# Write error rate after release from the current-pinned in-plane state

A spin-orbit current pulse pins a perpendicular magnet close to the film plane. When the pulse ends, the magnet falls to one of its two poles. The write error rate $W$ is the probability that it falls to the pole opposite to the one selected by the out-of-plane component of the spins.

## 1. Premises and conventions

**P1. Macrospin.** The free layer has volume $V$, saturation magnetisation $M_s$ and a uniform direction $\mathbf m$, with $|\mathbf m|=1$. The film normal is $\mathbf e_z$. The anisotropy is uniaxial, with effective anisotropy field $H_k>0$, and no external field acts. In SI units,

$$E=-\tfrac12\mu_0M_sH_kV\,m_z^2,\qquad \mathbf H=-\frac{1}{\mu_0M_sV}\frac{\partial E}{\partial\mathbf m}=H_km_z\,\mathbf e_z .$$

The zero-current barrier over the thermal energy is $\Delta=\mu_0M_sH_kV/(2k_BT)$, so $E/k_BT=-\Delta m_z^2$.

**P2. Torque.** The current exerts a damping-like torque of strength $H_{DL}>0$ that pushes $\mathbf m$ towards the unit vector

$$\mathbf s=(s_x,0,s_z),\qquad s_x=\sqrt{1-s_z^2},\qquad s_z>0 .$$

The target state is $+\mathbf e_z$. The noise-free motion is taken in Landau–Lifshitz form,

$$\frac{d\mathbf m}{dt}=-\gamma'\left[\mathbf m\times\mathbf H+\alpha\,\mathbf m\times(\mathbf m\times\mathbf H)+H_{DL}\,\mathbf m\times(\mathbf m\times\mathbf s)\right].\tag{1}$$

Here $\alpha>0$ is the damping, $\gamma'=\gamma\mu_0/(1+\alpha^2)$, and $\gamma>0$ is the magnitude of the gyromagnetic ratio. Equation (1) defines $H_{DL}$. The absence of a term in $\mathbf m\times\mathbf s$ from this form is part of the premise; Section 9 lifts it.

**P3. Noise.** Thermal noise is white and isotropic: it makes $\mathbf m$ diffuse on the unit sphere. The temperature and the diffusion constant are the same with and without current. At zero current the equilibrium is the Boltzmann distribution.

**P4. Pulse.** The pulse has constant amplitude. It carries $\mathbf m$ into the neighbourhood of the pinned state and lasts many relaxation times there. It ends abruptly, so $\mathbf m$ is the same just before and just after turn-off.

**P5. Linear regime.** $\Delta\gg1$ and $s_z\ll1$. In the pinned state, both the means and the fluctuations of the angles between $\mathbf m$ and $\mathbf e_x$ are small, and the nonlinear terms of the motion are small against the linear restoring terms.

**P6. Outcome.** The written state is decided by which of the two latitudes $m_z=\pm z_c$ is reached first after turn-off. The threshold $z_c<1$ is fixed and lies deep in the wells: $\Delta(z_c^2-z_0^2)\gg1$, where $z_0$ is the value of $m_z$ at turn-off.

## 2. Equations for latitude and azimuth

Introduce the reduced time and drive

$$\tau=\gamma'H_kt,\qquad a=\frac{H_{DL}}{H_k}.$$

A dot means $d/d\tau$. Write $z=m_z$, $w=\sqrt{1-z^2}$ and $\mathbf m=(w\cos\varphi,\,w\sin\varphi,\,z)$. For any vector $\mathbf u$, $\mathbf m\times(\mathbf m\times\mathbf u)=(\mathbf m\cdot\mathbf u)\mathbf m-\mathbf u$. Also $\mathbf m\times\mathbf e_z=-w\,\mathbf e_\varphi$, with $\mathbf e_\varphi=(-\sin\varphi,\cos\varphi,0)$. Equation (1) becomes

$$\dot{\mathbf m}=zw\,\mathbf e_\varphi+\alpha z\,(\mathbf e_z-z\mathbf m)+a\left[\mathbf s-(\mathbf m\cdot\mathbf s)\mathbf m\right].\tag{2}$$

The three terms are precession about the easy axis, damping towards the nearer pole, and the pull towards $\mathbf s$.

Project on $\mathbf e_z$, using $\mathbf m\cdot\mathbf s=s_xw\cos\varphi+s_zz$:

$$\dot z=f_z=\alpha z(1-z^2)+a\left[s_z(1-z^2)-s_xzw\cos\varphi\right].\tag{3}$$

Project on $\mathbf e_\varphi$, using $\dot{\mathbf m}\cdot\mathbf e_\varphi=w\dot\varphi$ and $\mathbf s\cdot\mathbf e_\varphi=-s_x\sin\varphi$:

$$\dot\varphi=f_\varphi=z-\frac{a\,s_x\sin\varphi}{w}.\tag{4}$$

## 3. Strength of the noise

The area element of the unit sphere is $dz\,d\varphi$. By P3 the probability density $p(z,\varphi,\tau)$ obeys the Fokker–Planck equation with drift (3), (4) and the spherical Laplacian:

$$\dot p=-\partial_z(f_zp)-\partial_\varphi(f_\varphi p)+D\left[\partial_z\big((1-z^2)\,\partial_zp\big)+\frac{\partial_\varphi^2p}{1-z^2}\right].\tag{5}$$

At $a=0$ the Boltzmann density $p\propto e^{\Delta z^2}$ must be stationary. It does not depend on $\varphi$, so its flux along $z$ is constant. That flux is zero at the poles, hence zero at every latitude:

$$(1-z^2)\left(\alpha zp-D\,\partial_zp\right)=(1-z^2)\,z\,(\alpha-2D\Delta)\,p=0 .$$

This fixes the diffusion constant:

$$D=\frac{\alpha}{2\Delta}.\tag{6}$$

## 4. Capture by the pulse

The noise-free equation (2) gives a sufficient condition for reaching a cone about $\mathbf s$. Let $\psi$ be the angle between $\mathbf m$ and $\mathbf s$.

- The last term of (2) has magnitude $a\sin\psi$ and points along the great circle towards $\mathbf s$. It contributes $-a\sin\psi$ to $\dot\psi$.
- The first two terms are orthogonal, with magnitudes $|z|w$ and $\alpha|z|w$. Together they contribute at most $\kappa|z|$, where $\kappa=\sqrt{1+\alpha^2}$.
- Writing $\mathbf m=\mathbf s\cos\psi+\mathbf n\sin\psi$, with $\mathbf n$ a unit vector normal to $\mathbf s$, gives $|z|\le s_z+\sin\psi$.

Therefore

$$\dot\psi\le\kappa s_z-(a-\kappa)\sin\psi .\tag{7}$$

Suppose $(a-\kappa)s_x>\kappa s_z$, and define the acute angle $\psi_c$ by $\sin\psi_c=\kappa s_z/(a-\kappa)$. Then $\psi$ decreases wherever $\sin\psi>\sin\psi_c$. Both poles have $\sin\psi=s_x>\sin\psi_c$. From either pole, $\mathbf m$ is thus driven to the cone $\psi\le\psi_c$ about $\mathbf s$. For $\sin\psi_c\ll1$ the cone is narrow, and reaching it is the capture of P4.

## 5. The pinned state

Expand (3) and (4) to first order in $z$, $\varphi$ and $s_z$. In the diffusion term of (5), replace $1-z^2$ by $1$. This also drops the term $-2Dz\,\partial_zp$, which by (6) is $1/\Delta$ times the damping term $-\alpha z\,\partial_zp$. The resulting Fokker–Planck equation is equivalent to the Langevin equations

$$\dot z=-(a-\alpha)\,z+a\,s_z+\xi_z,\tag{8}$$

$$\dot\varphi=z-a\,\varphi+\xi_\varphi .\tag{9}$$

The noises are Gaussian with zero mean, and $\langle\xi_i(\tau)\,\xi_j(\tau')\rangle=2D\,\delta_{ij}\,\delta(\tau-\tau')$.

**Stability.** Equation (8) does not contain $\varphi$, so the system is triangular, with relaxation rates $a-\alpha$ and $a$. The pinned state is stable for $a>\alpha$, that is, $H_{DL}>\alpha H_k$. The pull towards $\mathbf s$ then exceeds the damping that drives $\mathbf m$ away from the plane. Define

$$r=\frac{a}{a-\alpha}=\frac{H_{DL}}{H_{DL}-\alpha H_k}>1 .$$

**Mean.** Averaging (8) and (9) and setting the time derivatives to zero gives

$$\bar z=r\,s_z,\qquad \bar\varphi=\frac{\bar z}{a}=\frac{s_z}{a-\alpha}.\tag{10}$$

**Fluctuation of the latitude.** Let $\mathbf m$ enter the linear region with $z=z_i$ and stay there for a time $\tau_p$. The integrating factor $e^{(a-\alpha)\tau}$ solves (8). At turn-off,

$$z_0=\bar z+(z_i-\bar z)\,e^{-(a-\alpha)\tau_p}+\int_0^{\tau_p}e^{-(a-\alpha)(\tau_p-\tau')}\,\xi_z(\tau')\,d\tau' .$$

The long pulse of P4 means $(a-\alpha)\tau_p\gg1$, which removes the memory of $z_i$. The integral is linear in a Gaussian noise, so $z_0$ is Gaussian, with mean $\bar z$ and variance

$$\sigma^2=2D\int_0^\infty e^{-2(a-\alpha)u}\,du=\frac{D}{a-\alpha}=\frac{r-1}{2\Delta}.\tag{11}$$

The last step uses (6) and $r-1=\alpha/(a-\alpha)$.

**Fluctuation of the azimuth.** Let $C$ be the covariance of $\varphi$ and $z$, and $\sigma_\varphi^2$ the variance of $\varphi$. Equations (8) and (9) give

$$\dot C=\sigma^2-(2a-\alpha)\,C,\qquad \frac{d\sigma_\varphi^2}{d\tau}=2C-2a\,\sigma_\varphi^2+2D .$$

In the stationary state,

$$\sigma_\varphi^2=\frac Da+\frac{\sigma^2}{a(2a-\alpha)}.\tag{12}$$

**Content of P5.** The four quantities (10)–(12) must be small. In addition, the cubic terms of (3),

$$\tfrac12a\,z\,(s_z^2+z^2+\varphi^2)-\alpha z^3-a\,s_zz^2,$$

must be small against the restoring term $-(a-\alpha)z$. Division by $a-\alpha$ turns their coefficients $a$ and $\alpha$ into $r$ and $r-1$. The conditions are therefore

$$\begin{gathered}r\,s_z\ll1,\qquad H_{DL}-\alpha H_k\gg s_zH_k,\qquad \sigma\ll1,\qquad \sigma_\varphi\ll1,\\ r\,(\bar z^2+\sigma^2)\ll1,\qquad r\,(\bar\varphi^2+\sigma_\varphi^2)\ll1 .\end{gathered}\tag{13}$$

The second condition is $\bar\varphi\ll1$. Precession in the anisotropy field turns $\mathbf m$ away from the azimuth of $\mathbf s$, and the restoring term in (3) carries the factor $\cos\varphi$. The condition is stronger than stability, because $\bar\varphi$ in (10) diverges as $a\to\alpha$.

## 6. Release

After turn-off $a=0$, and $f_z=\alpha z(1-z^2)$ does not depend on $\varphi$. Integrating (5) over $\varphi$ leaves a one-dimensional diffusion in $z$. Precession has no influence on the outcome.

Let $Q(z_0)$ be the probability of reaching $-z_c$ before $+z_c$ from $z_0$. For a diffusion process, such a splitting probability solves the stationary backward Kolmogorov equation:

$$\alpha z(1-z^2)\,Q'+D\left[(1-z^2)\,Q'\right]'=0,\qquad Q(-z_c)=1,\quad Q(z_c)=0 .\tag{14}$$

Primes on $Q$ and on the bracket denote $d/dz$. Since $\alpha/D=2\Delta$, multiplication by $e^{\Delta z^2}/D$ turns (14) into

$$\left[(1-z^2)\,e^{\Delta z^2}Q'\right]'=0 .$$

Integrate twice and apply the boundary values:

$$Q(z_0)=\frac{\displaystyle\int_{z_0}^{z_c}\frac{e^{-\Delta u^2}}{1-u^2}\,du}{\displaystyle\int_{-z_c}^{z_c}\frac{e^{-\Delta u^2}}{1-u^2}\,du}.\tag{15}$$

For $\Delta\gg1$ and $|z_0|\ll1$, the Gaussian factor confines both integrals to $|u|\ll1$. Replace $1-u^2$ by $1$ (P5) and extend $\pm z_c$ to $\pm\infty$ (P6). The denominator becomes $\sqrt{\pi/\Delta}$. With $\operatorname{erfc}x=(2/\sqrt\pi)\int_x^\infty e^{-u^2}du$,

$$Q(z_0)=\tfrac12\operatorname{erfc}\!\left(\sqrt\Delta\,z_0\right).\tag{16}$$

The damping and the threshold have both dropped out.

**The same result from trajectories.** Count $\tau$ from turn-off. At $a=0$, equation (8) reads $\dot z=\alpha z+\xi_z$, with solution

$$z(\tau)=e^{\alpha\tau}\left[z_0+\eta(\tau)\right],\qquad \eta(\tau)=\int_0^\tau e^{-\alpha\tau'}\,\xi_z(\tau')\,d\tau' .$$

The variable $\eta$ is Gaussian, with zero mean and variance

$$\langle\eta^2\rangle=2D\int_0^\tau e^{-2\alpha\tau'}\,d\tau'=\frac{1-e^{-2\alpha\tau}}{2\Delta}.\tag{17}$$

At long times the variance is $1/(2\Delta)$, and the trajectory runs away with the sign of $z_0+\eta(\infty)$.

A Gaussian variable $X$ of mean $\mu$ and variance $v$ is negative with probability

$$\Pr(X<0)=\int_{-\infty}^0\frac{e^{-(X-\mu)^2/2v}}{\sqrt{2\pi v}}\,dX=\tfrac12\operatorname{erfc}\frac{\mu}{\sqrt{2v}},\tag{18}$$

by the substitution $u=(\mu-X)/\sqrt{2v}$. Setting $\mu=z_0$ and $v=1/(2\Delta)$ reproduces (16). The noise after release therefore acts as one random shift of the starting latitude, of variance $1/(2\Delta)$.

## 7. The error rate

The error rate is the average of (16) over the pinned distribution:

$$W=\int_{-\infty}^{\infty}\frac{e^{-(z_0-\bar z)^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}}\;Q(z_0)\,dz_0=\Pr\big(z_0+\eta(\infty)<0\big).$$

The variable $z_0$ depends on the noise before turn-off, and $\eta$ on the noise after it. White noise makes the two independent. Their sum is Gaussian, with mean $r\,s_z$ and, by (11) and (17), variance

$$v=\frac{r-1}{2\Delta}+\frac{1}{2\Delta}=\frac{r}{2\Delta}.\tag{19}$$

Insert these in (18). The argument is $r\,s_z/\sqrt{r/\Delta}=s_z\sqrt{\Delta r}$, so

$$\boxed{\,W=\tfrac12\operatorname{erfc}\!\left(s_z\sqrt{\Delta\,r}\right),\qquad r=\frac{H_{DL}}{H_{DL}-\alpha H_k}\,}\tag{20}$$

The range of validity is P1–P6, with $H_{DL}>\alpha H_k$ and the conditions (13).

## 8. Consequences

**Symmetry.** For $s_z\to0$, $W\to\tfrac12$: in-plane spins leave the two poles equally likely. Reversing the current sends $\mathbf s$ to $-\mathbf s$. This is a rotation by $\pi$ about $\mathbf e_y$, which leaves $E$ and the noise unchanged. The reversed current writes $-\mathbf e_z$ with the same error rate.

**Pulse length.** Equation (20) contains neither the initial state nor $\tau_p$. Once the pinned distribution is stationary, a longer pulse does not lower $W$.

**Drive.** Since $dr/da=-\alpha/(a-\alpha)^2<0$, a stronger drive lowers $r$. The mean $r\,s_z$ falls faster than the width $\sqrt{r/2\Delta}$, so $W$ rises towards

$$W_\infty=\tfrac12\operatorname{erfc}\!\left(s_z\sqrt\Delta\right).\tag{21}$$

By (10), $r-1=\alpha\bar\varphi/s_z$. Within the linear regime the gain from $r$ is thus restricted to $r-1\ll\alpha/s_z$.

**When the errors arise.** Keeping $\tau$ finite in (17), the probability of being in the wrong hemisphere at time $\tau$ after turn-off is

$$W(\tau)=\tfrac12\operatorname{erfc}\frac{r\,s_z\sqrt\Delta}{\sqrt{r-e^{-2\alpha\tau}}}.\tag{22}$$

It grows monotonically to (20), and the variance saturates on the time scale $\tau=1/(2\alpha)$. A fraction $1/r$ of the final variance (19) is produced after the current has been switched off.

**Required barrier.** Let $x_*$ solve $\tfrac12\operatorname{erfc}x_*=W_*$ for a target rate $W_*<\tfrac12$. Because erfc is decreasing, $W\le W_*$ is equivalent to

$$\Delta\ge\Delta_*=\frac{x_*^2}{r\,s_z^2}.\tag{23}$$

The barrier enters the write error through the product $\Delta s_z^2$. At fixed $r$, halving the tilt requires four times the barrier.

## 9. A field-like term and the Gilbert form

Add a field-like term $bH_k\,\mathbf m\times\mathbf s$ inside the bracket of (1). To first order, $\mathbf m\times\mathbf s=(0,\;z-s_z,\;-\varphi)$. Equations (8) and (9) become

$$\dot\varphi=-a\varphi+(1-b)\,z+b\,s_z+\xi_\varphi,\qquad \dot z=b\varphi-(a-\alpha)\,z+a\,s_z+\xi_z .$$

The drift matrix has trace $-(2a-\alpha)$ and determinant $d=a^2+b^2-a\alpha-b$. The pinned state is stable for $2a>\alpha$ and $d>0$. P5 now refers to the means, fluctuations and restoring terms of this system.

**Mean.** The first equation gives $a\bar\varphi=(1-b)\bar z+b\,s_z$. Inserting this in the second gives

$$\bar z=\rho\,s_z,\qquad \rho=\frac{a^2+b^2}{d}.$$

**Variance.** The stationary second moments obey

$$a\sigma_\varphi^2=(1-b)\,C+D,\qquad (a-\alpha)\,\sigma^2=bC+D,$$

$$(2a-\alpha)\,C=b\,\sigma_\varphi^2+(1-b)\,\sigma^2 .$$

Multiply the third relation by $ab$. Eliminate $a\sigma_\varphi^2$ with the first and $bC$ with the second. What remains is $d\,(2a-\alpha)\,\sigma^2=D\,(d+a^2+b^2)$, or

$$\sigma^2=\frac{D\,(1+\rho)}{2a-\alpha}.$$

**Error rate.** The release takes place at zero current, so (16) and (17) are unchanged. The total variance is

$$v=\sigma^2+\frac1{2\Delta}=\frac1{2\Delta}\,\frac{2a+\alpha\rho}{2a-\alpha},$$

and (18) gives

$$W=\tfrac12\operatorname{erfc}\!\left(s_z\sqrt{\Delta R}\right),\qquad R=\rho^2\,\frac{2a-\alpha}{2a+\alpha\rho}.\tag{24}$$

For $b=0$, $\rho=r$ and $2a+\alpha r=r\,(2a-\alpha)$. Hence $R=r$, which is (20).

**Gilbert form.** Suppose instead that the damping-like torque is the single current-induced term of the Gilbert equation:

$$\frac{d\mathbf m}{dt}=\mathbf N+\alpha\,\mathbf m\times\frac{d\mathbf m}{dt},\qquad \mathbf N=-\gamma\mu_0\left[\mathbf m\times\mathbf H+H_{DL}\,\mathbf m\times(\mathbf m\times\mathbf s)\right].$$

Take the cross product with $\mathbf m$ and substitute back: $(1+\alpha^2)\,d\mathbf m/dt=\mathbf N+\alpha\,\mathbf m\times\mathbf N$. Since $\mathbf m\times[\mathbf m\times(\mathbf m\times\mathbf s)]=-\mathbf m\times\mathbf s$, this is (1) with the added term $b=-\alpha a$. Then $d=a^2(1+\alpha^2)$ and $\rho=1$, so

$$R_G=\frac{2H_{DL}-\alpha H_k}{2H_{DL}+\alpha H_k}.\tag{25}$$

For $a>\alpha$, $R_G<1<r$. The two torque models share the strong-drive limit (21), which (20) approaches from below and the Gilbert model from above. The factor $r$ belongs to the torque as defined in P2.

## 10. Numerical illustration

Take a macrospin model of CoFeB on Mn₂Au with the given values $s_z$ = 0.15 and $\Delta$ = 40. The other parameters are assumed: damping $\alpha$ = 0.1, anisotropy field $\mu_0H_k$ = 0.1 T, drive $a$ = 2, threshold $z_c$ = 0.8, and $\gamma=g\mu_B/\hbar$ with $g$ = 2. The results below are those of this model.

The drive is $\mu_0H_{DL}$ = 0.20 T, and $r$ = 1.053. The condition of Section 4 for reaching the cone holds, with $\sin\psi_c$ = 0.152. The small quantities of (13) are:

| Quantity | Equation | Value |
|---|---|---|
| Mean latitude $\bar z$ | (10) | 0.158 |
| Mean azimuth $\bar\varphi$ | (10) | 0.0789 rad |
| Width $\sigma$ | (11) | 0.0256 |
| Width $\sigma_\varphi$ | (12) | 0.0266 rad |

The last two combinations in (13) are $r(\bar z^2+\sigma^2)$ = 0.0269 and $r(\bar\varphi^2+\sigma_\varphi^2)$ = 0.00731.

The unit of time is $1/(\gamma'H_k)$ = 57.4 ps. The pinned state relaxes in $1/[(a-\alpha)\gamma'H_k]$ = 30.2 ps, and the pulse must hold it for many times this interval. After turn-off the variance saturates with time constant $1/(2\alpha\gamma'H_k)$ = 287 ps.

Two steps of the linearisation can be compared with their nonlinear forms. Solving $f_z=f_\varphi=0$ from (3) and (4) gives the pinned latitude 0.1582, against $\bar z$ = 0.1579. For a release from $z_0=\bar z$, the integral (15) gives $Q$ = 0.0817, against 0.0789 from (16).

The argument of the complementary error function in (20) is $s_z\sqrt{\Delta r}$ = 0.973, and the write error rate is

**$W$ = 0.0843.**

The strong-drive limit (21) is $W_\infty$ = 0.0899. The Gilbert model has $R_G$ = 0.951 and, by (24), an error rate of 0.0954.

The write error rate $W$ is plotted against the drive $a$ for both torque models, at fixed $s_z$ = 0.15, $\Delta$ = 40 and $\alpha$ = 0.1. A stronger drive raises the rate (20) and lowers that of the Gilbert model, so the two approach $W_\infty$ from opposite sides. Over the whole range both stay close to this limit, which is set by $\Delta s_z^2$ alone.

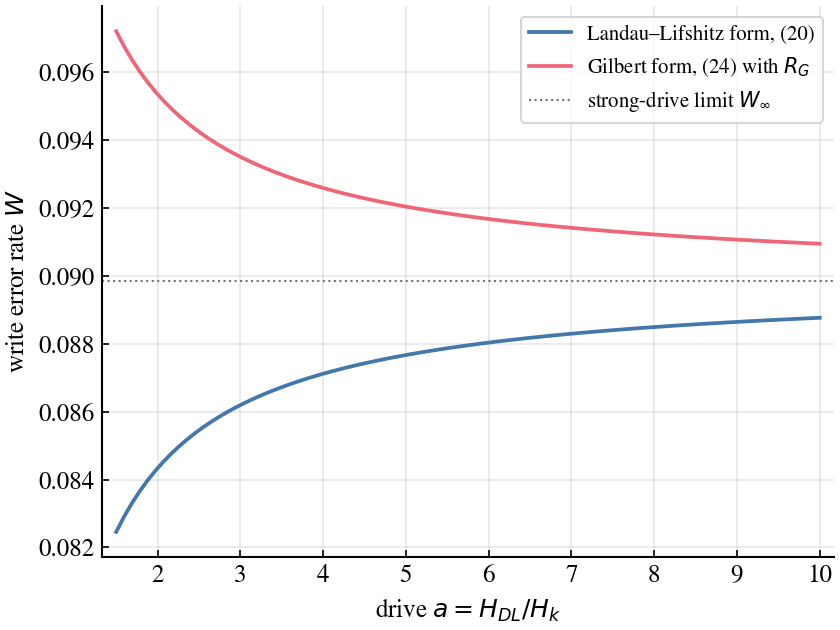

At the instant of turn-off, (22) gives a probability of 3.7 × 10⁻¹⁰ for the wrong hemisphere. The errors therefore arise after release: the mean latitude is 1.41 times the standard deviation $1/\sqrt{2\Delta}$ = 0.112 of the shift $\eta(\infty)$.

For a target rate $W_*$ = 10⁻⁶, $x_*$ = 3.36. At the same tilt and the same $r$, (23) then requires a barrier $\Delta_*$ = 477.